Suppose you need an n-type polycrystalline silicon film whose grain boundaries hold back electrons by no more than 0.1 eV at room temperature. The boundaries contain about $10^{12}$ electron traps per cm², possibly up to $1.5\times10^{12}$. How many donors should you add?

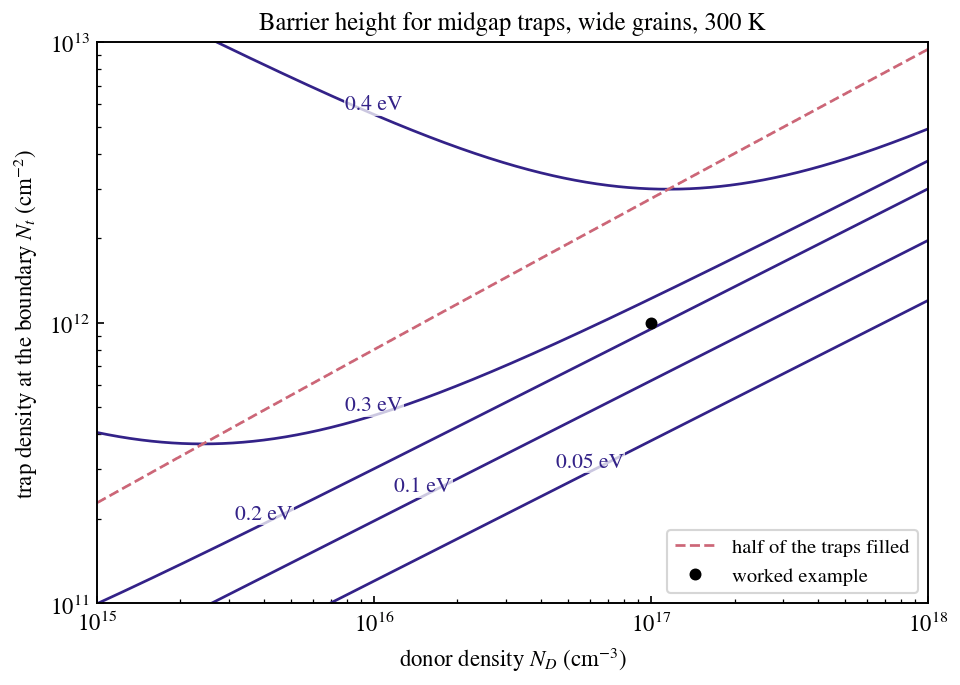

**1. Find the uphill direction.** Each solid curve joins all pairs of donor density $N_D$ and trap density $N_t$ that give the same calculated barrier. Move straight up from any point and the labels increase, so your target region lies on or below the 0.1 eV curve.

**2. Move only along the axis you control.** The traps come with the film, while the doping is your choice. Start at the black dot and go horizontally to the right until you meet the 0.1 eV curve. Note the donor density there: it is the minimum for $10^{12}$ traps per cm².

**3. Use the slope to add a margin.** Follow the same curve down to the bottom edge. It falls by one decade in $N_t$ while moving two decades in $N_D$, so along it $N_t \propto \sqrt{N_D}$. With 1.5 times as many traps, you need $1.5^2 = 2.25$ times as many donors. Multiply your reading by 2.25 and you should get about $6\times10^{17}$ cm⁻³. That is the design value.

**4. Check that the map applies.** It assumes grains wide enough to keep a neutral core. The donors that balance the trapped charge occupy a total thickness of roughly $N_t/N_D$ per boundary, here

$$\frac{1.5\times10^{12}\ \text{cm}^{-2}}{6\times10^{17}\ \text{cm}^{-3}} = 2.5\times10^{-6}\ \text{cm} = 25\ \text{nm}.$$

Grains of a few hundred nanometres pass easily. The model also spreads the traps evenly and puts them all at midgap. Real boundaries vary from spot to spot, so use the value as the centre of a test series.

**5. Look for places where the rule turns round.** Now take a poorer film, with $3\times10^{12}$ traps per cm² and $10^{16}$ donors per cm³. Go right again. This time you climb towards the 0.4 eV curve, just reach it near its lowest point, and only then descend. The first tenfold increase in doping makes the barrier higher.

The dashed line marks the turn. Above it, most traps are empty, and added donors supply electrons that charge more of them. Well below it, nearly all traps are full; extra donors then balance an almost fixed charge over a shorter distance, which lowers the barrier.

For this film, follow the horizontal line to the right edge and see which barrier remains even at $10^{18}$ donors per cm³. It misses the 0.1 eV target, so within this doping range the remedy is to reduce the trap density.